# The Gordon integral and the reduction of Appell's $F_2$

## Definitions and results

With $(a)_j=a(a+1)\cdots(a+j-1)$ and $(a)_0=1$, the Kummer, Gauss and Appell functions are

$$M(a,c,w)=\sum_{j\ge0}\frac{(a)_j}{(c)_j}\frac{w^j}{j!},\qquad F(a,a';c;z)=\sum_{j\ge0}\frac{(a)_j(a')_j}{(c)_j}\frac{z^j}{j!},$$

$$F_2(b;a,a';c,c';x,y)=\sum_{i,j\ge0}\frac{(b)_{i+j}(a)_i(a')_j}{(c)_i(c')_j}\frac{x^iy^j}{i!\,j!}.$$

The parameters $b,c,c'$ and the Laplace variable $s$ are real and positive. The quantities $a,a',k,k',x,y$ are complex unless restricted, and powers take their principal values. The series for $M$ converges for every $w$, and that for $F$ converges for $|z|<1$. If an upper parameter of $M$ or $F$ is zero or a negative integer, the series terminates and defines a polynomial for every argument.

**Reduction of $F_2$.** For $|x|+|y|<1$,

$$F_2(c;a,a';c,c;x,y)=(1-x)^{-a}(1-y)^{-a'}\,F\!\left(a,a';c;\frac{xy}{(1-x)(1-y)}\right).\tag{1}$$

**Gordon integral.** For $s>|k|+|k'|$,

$$\begin{aligned}J(a)&\equiv\int_0^\infty e^{-st}\,t^{c-1}M(a,c,kt)\,M(a',c,k't)\,dt\\&=\Gamma(c)\,s^{a+a'-c}(s-k)^{-a}(s-k')^{-a'}\,F\!\left(a,a';c;\frac{kk'}{(s-k)(s-k')}\right).\end{aligned}\tag{2}$$

If $a$ and $a'$ are both nonpositive integers, (2) holds for every $s>0$ and all $k,k'$, with the right side read as its limit at $k=s$ or $k'=s$.

**Hydrogenic dipole integrals.** Take a nonrelativistic, spinless electron bound to a fixed point nucleus of charge $Ze$, and measure $r$ in units of $a_0/Z$, where $a_0$ is the Bohr radius. The radial functions, normalised by $\int_0^\infty R_{nl}^2r^2dr=1$ and chosen positive for small $r>0$, are

$$R_{nl}=N_{nl}\left(\frac{2r}{n}\right)^{l}e^{-r/n}M\!\left(l+1-n,\,2l+2,\,\frac{2r}{n}\right),\qquad N_{nl}=\frac{2}{n^2(2l+1)!}\sqrt{\frac{(n+l)!}{(n-l-1)!}}.\tag{3}$$

For $1\le l\le n-1$, $n'\ge l$ and $n'\ne n$, put

$$p=n-l-1,\qquad p'=n'-l,\qquad q=\frac{n-n'}{n+n'},\qquad z=1-\frac1{q^2}.$$

The radial dipole integral $D=\int_0^\infty R_{nl}R_{n',l-1}\,r^3dr$ is then

$$D=\frac{(-1)^{p'}}{4\,(2l-1)!}\sqrt{\frac{(n+l)!\,(n'+l-1)!}{p!\;p'!}}\;(1-q^2)^{l+1}\,q^{\,n+n'-2l-2}\,B,\tag{4}$$

where $B$ consists of two Gauss polynomials:

$$B=F(-p,-p';2l;z)-q^2F(-p-2,-p';2l;z).$$

Problems 1–3 prove (1) and (2), Problems 4–6 prove (4), and Problems 7 and 8 apply it to the Balmer-α line of hydrogen.

## Problem 1. The Laplace transform of two Kummer functions

Show that the series for $F_2$ converges absolutely for $|x|+|y|<1$, and that for $s>|k|+|k'|$

$$\int_0^\infty e^{-st}t^{b-1}M(a,c,kt)M(a',c',k't)\,dt=\frac{\Gamma(b)}{s^b}\,F_2\!\left(b;a,a';c,c';\frac ks,\frac{k'}s\right).\tag{5}$$

**Solution.** Choose $\rho>1$ such that $\rho(|x|+|y|)<1$. Raising $i$ by one multiplies $(a)_i/(c)_i$ by $(a+i)/(c+i)$, which tends to 1. Hence there are constants $C,C'$ with $|(a)_i|/(c)_i\le C\rho^i$ and $|(a')_j|/(c')_j\le C'\rho^j$. Collecting the terms with $i+j=\mu$ by the binomial theorem bounds the sum of the moduli by

$$CC'\sum_{\mu\ge0}\frac{(b)_\mu}{\mu!}\,\rho^\mu(|x|+|y|)^\mu=CC'\,\bigl[1-\rho(|x|+|y|)\bigr]^{-b},$$

which is finite.

Now expand both Kummer functions in (5). The term with indices $i,j$ contains Euler's integral

$$\int_0^\infty e^{-st}t^{b+i+j-1}dt=\frac{\Gamma(b)}{s^b}\,\frac{(b)_{i+j}}{s^{i+j}}.$$

The integrated terms are those of the right side of (5). The sum of the integrals of their moduli is finite by the bound above, with $x=k/s$ and $y=k'/s$, so Fubini's theorem permits the termwise integration.

## Problem 2. The collapse to a single series

Prove (1).

**Solution.** For $b=c=c'$ the two summation indices are coupled through the factor $(c)_{i+j}/[(c)_i(c)_j]=(c+j)_i/(c)_i$. The Chu–Vandermonde theorem states that $F(-i,\beta;c;1)=(c-\beta)_i/(c)_i$ for a nonnegative integer $i$. Set $\beta=-j$ and use $(-i)_\nu=(-1)^\nu i!/(i-\nu)!$ to obtain

$$\frac{(c)_{i+j}}{(c)_i(c)_j}=\sum_{\nu=0}^{\min(i,j)}\frac{i!\,j!}{(i-\nu)!\,(j-\nu)!\,(c)_\nu\,\nu!}.$$

Insert this into $F_2$ and sum over $i$ and $j$ at fixed $\nu$. The two sums separate:

$$F_2=\sum_{\nu\ge0}\frac1{(c)_\nu\,\nu!}\left[\sum_{i\ge\nu}\frac{(a)_i\,x^i}{(i-\nu)!}\right]\left[\sum_{j\ge\nu}\frac{(a')_j\,y^j}{(j-\nu)!}\right].$$

Since $(a)_{\nu+\mu}=(a)_\nu(a+\nu)_\mu$, the first bracket is a binomial series with the sum $(a)_\nu x^\nu(1-x)^{-a-\nu}$. The second is likewise $(a')_\nu y^\nu(1-y)^{-a'-\nu}$. Therefore

$$F_2=(1-x)^{-a}(1-y)^{-a'}\sum_{\nu\ge0}\frac{(a)_\nu(a')_\nu}{(c)_\nu\,\nu!}\left[\frac{xy}{(1-x)(1-y)}\right]^\nu,$$

which is (1).

To justify the rearrangement, replace $a,a',x,y$ by their moduli. Because $|(a)_i|\le(|a|)_i$, this gives a majorant with nonnegative terms. The same steps turn it into a Gauss series with argument $|x||y|/[(1-|x|)(1-|y|)]$. That argument is below 1, since

$$(1-|x|)(1-|y|)-|x||y|=1-|x|-|y|>0.$$

The triple series thus converges absolutely.

## Problem 3. The Gordon integral

Prove (2), including its extension to $a=-p$, $a'=-p'$ with nonnegative integers $p,p'$.

**Solution.** Put $b=c'=c$ in (5) and apply (1) with $x=k/s$, $y=k'/s$. Then

$$(1-x)^{-a}=s^a(s-k)^{-a},\qquad(1-y)^{-a'}=s^{a'}(s-k')^{-a'},\qquad\frac{xy}{(1-x)(1-y)}=\frac{kk'}{(s-k)(s-k')},$$

and (2) follows for $s>|k|+|k'|$.

For $a=-p$ and $a'=-p'$ both Kummer functions are polynomials. The integral then converges for every $s>0$ and equals $s^{-c}$ times a polynomial in $x$ and $y$. The right side of (2) is

$$\frac{\Gamma(c)}{s^c}\sum_{\nu=0}^{\min(p,p')}\frac{(-p)_\nu(-p')_\nu}{(c)_\nu\,\nu!}\,(xy)^\nu(1-x)^{p-\nu}(1-y)^{p'-\nu},$$

which has the same form. Two polynomials that agree on the open set $|x|+|y|<1$ agree everywhere, so the restriction on $k$ and $k'$ drops out.

## Problem 4. One more power of $t$

Let $a,a'$ be nonpositive integers, let $k\ne k'$ be positive, and set

$$s=\frac{k+k'}2,\qquad d=\frac{k'-k}2.$$

Show that

$$\int_0^\infty e^{-st}t^{c}M(a,c,kt)M(a',c,k't)\,dt=\lambda(a)J(a),\qquad\lambda(a)=\frac{c-a-a'}{s}+\frac{a-a'}{d}.\tag{6}$$

**Solution.** The integral $J$ is a finite sum of Euler integrals, so the left side of (6) equals $-\partial J/\partial s$ at fixed $k,k'$. In (2) the Gauss function depends on $s$ through the product $(s-k)(s-k')$. The derivative of this product is $2s-k-k'$, which vanishes at the chosen $s$. What remains is the derivative of the three powers in front:

$$-\frac{\partial J}{\partial s}=\left[\frac{c-a-a'}{s}+\frac{a}{s-k}+\frac{a'}{s-k'}\right]J.$$

Substituting $s-k=d$ and $s-k'=-d$ gives (6).

## Problem 5. Contiguous shifts

Under the premises of Problem 4, consider

$$I=\int_0^\infty e^{-st}t^{c+2}M(a,c+2,kt)\,M(a',c,k't)\,dt.$$

Show that, if $\lambda(a-1)=0$,

$$I=\frac{c(c+1)}{k\,s\,d}\,\bigl[J(a)-J(a-2)\bigr].\tag{7}$$

**Solution.** For $j\ge1$ one has $(a)_j-(a-1)_j=j\,(a)_{j-1}$ and $(c)_j=c\,(c+1)_{j-1}$. Comparing coefficients of $w^j$ gives the contiguous relation

$$w\,M(a,c+1,w)=c\,\bigl[M(a,c,w)-M(a-1,c,w)\bigr].$$

Applied twice, it lowers the second parameter by two:

$$w^2M(a,c+2,w)=c(c+1)\bigl[M(a,c,w)-2M(a-1,c,w)+M(a-2,c,w)\bigr].$$

With $w=kt$ this absorbs two powers of $t$ and leaves three integrals of the type (6):

$$I=\frac{c(c+1)}{k^2}\bigl[\lambda(a)J(a)-2\lambda(a-1)J(a-1)+\lambda(a-2)J(a-2)\bigr].$$

The function $\lambda$ is linear in $a$, with slope $1/d-1/s=k/(sd)$. If $\lambda(a-1)=0$, the middle term disappears and $\lambda(a)=-\lambda(a-2)=k/(sd)$. This proves (7).

## Problem 6. The hydrogenic dipole integral

Prove (4).

**Solution.** Inserting (3) into the definition of $D$ gives

$$D=N_{nl}N_{n',l-1}\,k^l\,k'^{\,l-1}\,I,$$

where $I$ is the integral of Problem 5 with

$$c=2l,\qquad a=-p,\qquad a'=-p',\qquad k=\frac2n,\qquad k'=\frac2{n'}.$$

The two exponentials combine to $e^{-sr}$ with $s=1/n+1/n'=(k+k')/2$, as Problem 4 requires. Because $s<k+k'$, it is the polynomial case of (2) that applies. Here

$$s=\frac{n+n'}{nn'},\qquad d=\frac{n-n'}{nn'},\qquad\frac ds=q,$$

and $d\ne0$ because $n\ne n'$. With $a-1=l-n$ and $a'=l-n'$,

$$\lambda(a-1)=\frac{n+n'}{s}+\frac{n'-n}{d}=nn'-nn'=0,$$

so (7) holds.

Since $kk'=s^2-d^2$, the argument of the Gauss function in (2) is $-kk'/d^2=1-1/q^2=z$. Equation (2) becomes

$$J(-p)=(-1)^{p'}\,(2l-1)!\;s^{-2l}\,q^{\,p+p'}F(-p,-p';2l;z).$$

Replacing $p$ by $p+2$ gives $J(-p-2)$, which carries an extra factor $q^2$. Using $sd=s^2q$ and $p+p'-1=n+n'-2l-2$ in (7), we find

$$I=(-1)^{p'}\,\frac{(2l+1)!}{k\,s^{2l+2}}\;q^{\,n+n'-2l-2}\,B.$$

The normalisation constants, with $4/(nn')^2=(kk')^2/4$, multiply to

$$N_{nl}N_{n',l-1}=\frac{(kk')^2}{4\,(2l+1)!\,(2l-1)!}\sqrt{\frac{(n+l)!\,(n'+l-1)!}{p!\;p'!}}.$$

In $D$ the factors $(2l+1)!$ cancel, and the powers of $k$, $k'$ and $s$ combine to $(kk'/s^2)^{l+1}=(1-q^2)^{l+1}$. The result is (4).

## Problem 7. The Balmer-α radial integrals

For hydrogen ($Z=1$), the electric-dipole selection rule $\Delta l=\pm1$ allows three pairs of subshells between the principal quantum numbers 3 and 2. Evaluate their radial integrals.

**Solution.** In (4) the unprimed labels belong to the state of larger orbital quantum number, so $n=2$ for the pair $3s$–$2p$ and $n=3$ for the other two. In all three cases $q^2=1/25$, $1-q^2=24/25$ and $z=-24$. The terminating series are as follows.

| Pair | $(n,l,n')$ | $(p,p')$ | $q$ | $F(-p,-p';2l;z)$ | $F(-p-2,-p';2l;z)$ | $B$ |
|---|---|---|---|---|---|---|
| $3s$–$2p$ | $(2,1,3)$ | $(0,2)$ | $-1/5$ | $1$ | $1+2z+z^2/3$ | $-24/5$ |
| $3p$–$2s$ | $(3,1,2)$ | $(1,1)$ | $1/5$ | $1+z/2$ | $1+3z/2$ | $-48/5$ |
| $3d$–$2p$ | $(3,2,2)$ | $(0,0)$ | $1/5$ | $1$ | $1$ | $24/25$ |

Labelling each integral by its upper subshell, (4) gives

$$D_{3s}=\frac{3\sqrt2}{4}\left(\frac{24}{25}\right)^2\left(-\frac15\right)\left(-\frac{24}5\right)=\frac{2^7\,3^4\sqrt2}{5^6},$$

$$D_{3p}=-\sqrt3\left(\frac{24}{25}\right)^2\left(\frac15\right)\left(-\frac{48}5\right)=\frac{2^{10}\,3^3\sqrt3}{5^6},$$

$$D_{3d}=\frac{\sqrt5}{2}\left(\frac{24}{25}\right)^3\left(\frac15\right)^{-1}\frac{24}{25}=\frac{2^{11}\,3^4\sqrt5}{5^7}.$$

In units of $a_0$ these are 0.9384, 3.065 and 4.748. All three are positive in the phase convention of (3).

The three integrals just evaluated are the signed areas under the integrands $R_{nl}R_{n',l-1}\,r^3$, plotted here against $r$ for $Z=1$. The $3d$–$2p$ integrand never changes sign, whereas the $3p$–$2s$ integrand is negative between the nodes at $r=2$ and $r=6$. The $3s$–$2p$ integrand is negative between the two nodes of the $3s$ function, at $r=$ 1.90 and 7.10, and this lobe cancels much of the positive area, which helps to make $D_{3s}$ the smallest of the three.

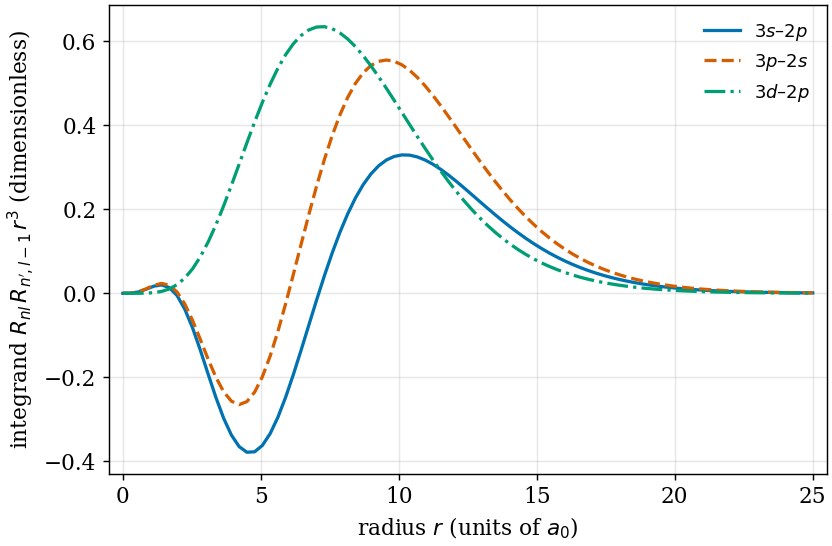

The last value also follows from a single Euler integral, because both of its radial functions are nodeless:

$$D_{3d}=\frac1{3^5\sqrt5}\int_0^\infty r^6e^{-5r/6}\,dr=\frac{6!}{3^5\sqrt5}\left(\frac65\right)^7=\frac{2^{11}\,3^4\sqrt5}{5^7}.$$

## Problem 8. The Balmer-α emission rates

In first-order perturbation theory and the electric-dipole approximation, a hydrogen state with orbital quantum number $l_i$ decays spontaneously to a subshell with $l_f=l_i\pm1$ at the rate

$$A=\frac43\,\alpha^3\left(\frac{\Delta E}{E_h}\right)^3\frac{\max(l_i,l_f)}{2l_i+1}\,D^2\,\frac{E_h}{\hbar}.\tag{8}$$

Here $\alpha$ is the fine-structure constant, $E_h$ the Hartree energy and $\Delta E$ the transition energy. The rate is summed over final magnetic quantum numbers, photon directions and polarisations. Find the three Balmer-α rates, and their shares of the emitted line when the nine orbital states with principal quantum number 3 are equally populated.

**Solution.** The levels of the fixed-nucleus model are $E_n=-E_h/(2n^2)$, so $\Delta E=\tfrac12\left(\tfrac14-\tfrac19\right)E_h$, or 1.89 eV. The angular factors in (8) are $1$, $1/3$ and $2/5$ for the upper states $3s$, $3p$ and $3d$. The integrals of Problem 7 then fix the ratios

$$A_{3s}:A_{3p}:A_{3d}=1:\frac{2^5}{3^2}:\frac{2^8}{5^2}.$$

With equal populations, each subshell contributes in proportion to $(2l_i+1)A$, that is, with the weights 1, 3 and 5.

| Transition | $D$ (units of $a_0$) | $A$ (s$^{-1}$) | Share of the line (%) |
|---|---|---|---|
| $3s\to2p$ | 0.9384 | 6.32 × 10⁶ | 1.6 |
| $3p\to2s$ | 3.065 | 2.25 × 10⁷ | 17.0 |
| $3d\to2p$ | 4.748 | 6.47 × 10⁷ | 81.4 |

The mean Balmer-α rate per excited atom is $(A_{3s}+3A_{3p}+5A_{3d})/9$, which equals 4.41 × 10⁷ s$^{-1}$. The transition $3d\to2p$ supplies the largest share.